# Core polarisation in two-electron ions: scaling and limits

A distant electron in a two-electron ion polarises the 1s core, which lowers its energy level. The size of this shift follows from the core's polarisability and the mean of $r^{-4}$ over the outer orbital, with $r$ the outer electron's distance from the nucleus.

## Premises

Atomic units are used: lengths in $a_0$, energies in $E_h$. The nucleus, of charge $Z$, is fixed, and relativity and exchange are neglected. The outer electron, in a hydrogenic orbital $nl$ with $l\ge1$, stays outside the core and sees the charge $\zeta=Z-1>0$. The core responds as to a static, uniform field, and the shift is taken to first order.

## Dimensional analysis

The core has length $1/Z$ and energy scale $Z^2$. Its polarisability, a squared dipole over an energy, therefore scales as $Z^{-4}$. For a field $F$ along $z$, the first-order core function is

$$\psi_1=-\frac{F}{Z^2}\left(1+\frac{Zr_c}{2}\right)z\,\psi_0,$$

with $r_c$ the core electron's radius. The energy $\langle\psi_0|Fz|\psi_1\rangle=-\tfrac12\alpha_1F^2$ gives $\alpha_1=9/(2Z^4)$.

The outer electron at $r$ produces $F=1/r^2$, so $\Delta E=-\tfrac12\alpha_1\langle r^{-4}\rangle$. Kramers' recursion for hydrogenic orbitals gives

$$\langle r^{-4}\rangle=\frac{\zeta^2\langle r^{-2}\rangle}{2(l-\frac12)(l+\frac32)}\left[\frac{3}{l(l+1)}-\frac1{n^2}\right],\qquad \langle r^{-2}\rangle=\frac{\zeta^2}{n^3(l+\frac12)}.$$

Hence

$$\Delta E=-\left(\frac{\zeta}{Z}\right)^4\frac{9\,[3n^2-l(l+1)]}{8n^5D_l},$$

$$D_l=(l-\tfrac12)\,l\,(l+\tfrac12)(l+1)(l+\tfrac32).$$

Writing the level as $-\zeta^2/[2(n-\delta)^2]$ and expanding in small $\delta$ gives the quantum defect $\delta=-n^3\Delta E/\zeta^2$.

## Regimes and crossovers

Here $Z$ and $l$ are continued to real values where a limit needs it.

**Charge.** For large $Z$, $(\zeta/Z)^4=1-4/Z+\dots$, so the shift saturates. For small $\zeta$ it is $\zeta^4(1-4\zeta+\dots)$. The leading forms meet at $\zeta=1$, or $Z=2$.

How sharply does the shift turn from the $\zeta^4$ law to saturation? The plot shows the factor $(\zeta/Z)^4$, which is the same for every $n$ and $l$, against $\zeta$, together with its two leading forms. The turn is gradual: the full factor lies below both forms throughout, and where they meet it is only 0.0625 of their common value.

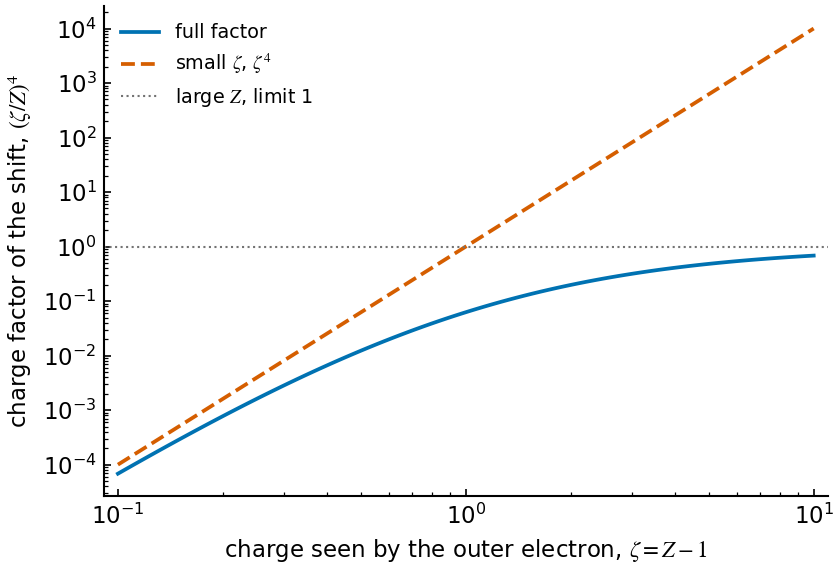

**Principal quantum number.** At fixed $l$,

$$\Delta E=-\left(\frac{\zeta}{Z}\right)^4\frac{27}{8n^3D_l}\left[1-\frac{l(l+1)}{3n^2}\right].$$

Since $l\le n-1$, the correction stays below $1/3$: the two terms would cross at $n=\sqrt{l(l+1)/3}$, below the smallest allowed $n$. At that smallest value, $n=l+1$,

$$\Delta E=-\left(\frac{\zeta}{Z}\right)^4\frac{9}{4n^5(n-\frac32)(n-1)(n-\frac12)},$$

which tends to $n^{-8}(1+3/n+\dots)$ times a constant.

**Angular momentum.** With $L=l+\tfrac12$, $D_l=L(L^2-\tfrac14)(L^2-1)$, so for large $l$

$$\frac1{D_l}=\frac1{L^5}\left(1+\frac{5}{4L^2}+\dots\right).$$

For $1\ll l\ll n$ this gives $\delta\to27\zeta^2/(8Z^4L^5)$. Along $l=n-1$ the power $l^{-5}$ survives, with a prefactor $2/3$ as large. At the low end, $\epsilon=l-\tfrac12\to0$ gives $1/D_l=\frac{2}{3\epsilon}(1-\frac{25}{6}\epsilon+\dots)$. The correction to the $L^{-5}$ law equals its leading term at $L=\sqrt5/2$, or $l=$ 0.618, between s and p.

## Li⁺ 1s4f

Here $Z=3$, $n=4$, $l=3$: the smallest $n$ for this $l$. The mean radii are $3/(2Z)=$ 0.500 $a_0$ for the core and $[3n^2-l(l+1)]/(2\zeta)=$ 9 $a_0$ for the outer electron.

| Quantity | Model value |
|---|---|
| $\alpha_1$ | 0.0556 $a_0^3$ |
| $\langle r^{-4}\rangle$ | 5.95 × 10⁻⁴ $a_0^{-4}$ |
| $\Delta E$ | −0.450 meV |
| $\Delta E/(hc)$ | −3.63 cm⁻¹ |
| $\delta$, full formula | 2.65 × 10⁻⁴ |
| $\delta$, leading large-$n$, large-$l$ form | 3.17 × 10⁻⁴ |
| $\delta$, with both leading corrections | 2.62 × 10⁻⁴ |

The leading form overestimates $\delta$; the two corrections together bring it within 2 % of the full formula.